## Floating drops and the two-harmonic self-bias

A symmetric capacitive reactor is driven through a blocking capacitor by

$$V(p,\theta)=V_0[\cos(p+\theta)+\cos 2p],\qquad p=\omega t.$$

The powered electrode carries the wafer and sits at $V+\eta$, where $\eta$ is the self-bias. We neglect the voltages across plasma bulk and wafer, give both sheaths the same uniform, static ion density, and hold their total charge constant. Each sheath drop is then proportional to the square of its charge. With the drops written as $x^2$ (powered) and $y^2$ (grounded), $S=x+y$ is constant and

$$V+\eta=y^2-x^2=S(S-2x)=S(2y-S).\tag{1}$$

### Where the assumption enters

The floating drops $f_p$ and $f_g$ are the smallest values of $x^2$ and $y^2$, reached at $V_{\max}$ and $V_{\min}$ respectively. Adding and subtracting (1) at these instants gives

$$\eta=-\frac{V_{\max}+V_{\min}}{2}+\delta\eta,\qquad \delta\eta=S\left(\sqrt{f_g}-\sqrt{f_p}\right),\tag{2}$$

$$S^2-S\left(\sqrt{f_p}+\sqrt{f_g}\right)=\frac{V_{\max}-V_{\min}}{2}.\tag{3}$$

Assuming $f_p=f_g=0$ removes $\delta\eta$. For $\theta=0$, $V/V_0=2(\cos p+\tfrac14)^2-\tfrac98$ has one maximum of $2$ and two minima of $-9/8$ per period, so

$$\eta_0=-\tfrac{7}{16}V_0,\qquad S_0=\tfrac54\sqrt{V_0}.$$

### The first correction

The floating drops follow from requiring zero net charge to each electrode per period. Take Maxwellian electrons of mass $m$ and temperature $T$ (in volts), no negative ions, and one singly charged ion species of mass $M$. For sheath-edge density $n$, equating the mean electron flux $n\sqrt{eT/2\pi m}\,\langle e^{-x^2/T}\rangle$ to the Bohm flux $n\sqrt{eT/M}$, and likewise at ground, gives

$$\langle e^{-x^2/T}\rangle=\langle e^{-y^2/T}\rangle=\sqrt{2\pi m/M}\equiv r,\tag{4}$$

where brackets denote period averages.

At a small phase distance $s$ from an extremum of curvature $\kappa=|\partial^2V/\partial p^2|$, (1) makes the collapsing drop $f+\kappa\sqrt f\,s^2/2S$. For $T\ll f\ll V_0$, Gaussian integration over $N$ such extrema turns (4) into

$$r=N e^{-f/T}\sqrt{\frac{ST}{2\pi\kappa\sqrt f}}.\tag{5}$$

At $\theta=0$ the powered sheath has $N=1$, $\kappa=5V_0$, and the grounded sheath $N=2$, $\kappa=15V_0/4$. Dividing the two conditions,

$$e^{(f_g-f_p)/T}=\frac{4}{\sqrt3}\left(\frac{f_p}{f_g}\right)^{1/4},$$

so $f_g-f_p\simeq T\ln(4/\sqrt3)$. Inserting this and $S\simeq S_0$ into (2) yields

$$\boxed{\delta\eta\simeq\frac58\,T\sqrt{\frac{V_0}{f_p}}\,\ln\frac{4}{\sqrt3}}\tag{6}$$

with $f_p$ from (5), in terms of the principal Lambert function $W$:

$$f_p\simeq\frac T4\,W\!\left(\frac{T}{16\pi^2r^4V_0}\right).$$

The correction is positive: the grounded sheath collapses twice per period and more slowly, so it needs the higher electron barrier.

### Size in a nitride etch

For silicon nitride etching in CHF₃/Ar at $V_0=200$ V, take a model plasma with assumed values $T=3$ V and $M=40$ amu. Then $\eta_0=-87.5$ V, $f_p\simeq5.6$ V, and (6) gives $\delta\eta\simeq9.4$ V.

Solving (3) and (4) numerically removes the premise $T\ll f\ll V_0$. It gives $f_p=5.6$ V, $f_g=7.9$ V and $\delta\eta=9.2$ V. The model's bias is therefore $-78.3$ V, smaller in magnitude than $\eta_0$ by 10%.

The drive amplitude $V_0$ is varied in the figure, which shows the first correction (6) as a percentage of $|\eta_0|$ at $\theta=0$ and $M=40$ amu, for $T=1.5$, 3 and 6 V. Because $f_p/T$ changes only logarithmically, this share falls roughly as $\sqrt{T/V_0}$. Neglecting the floating drops therefore costs most at weak drive and with hot electrons, and the error fades only slowly as the amplitude rises.

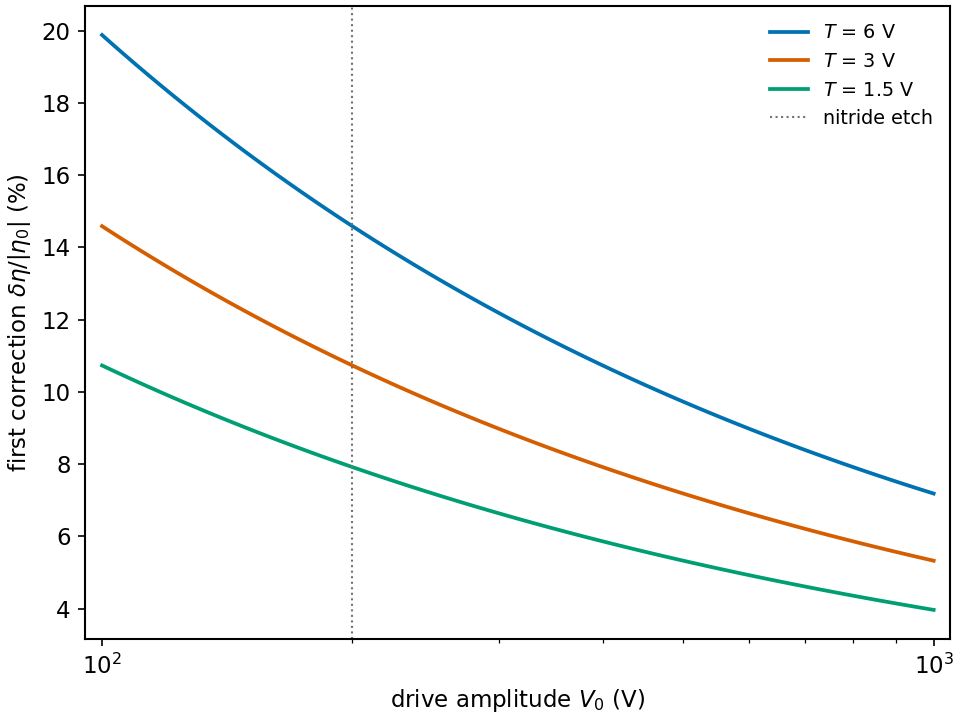

Because $V(p,\pi/2)=-V(p-\pi/2,0)$, shifting the fundamental by $\pi/2$ exchanges the sheaths and reverses the bias, correction included. Because $V(\pi/2-p,\pi/4)=-V(p,\pi/4)$, the sheaths are equivalent at $\theta=\pi/4$, where the bias vanishes with or without floating drops.

Ions crossing the wafer sheath without collisions over many periods gain $e\langle x^2\rangle$, and averaging (1) gives $\eta=\langle y^2\rangle-\langle x^2\rangle$. Moving $\theta$ from $0$ to $\pi/2$ at fixed amplitudes thus lowers their energy by $e|\eta|$: 78.3 eV with floating drops, against 87.5 eV without.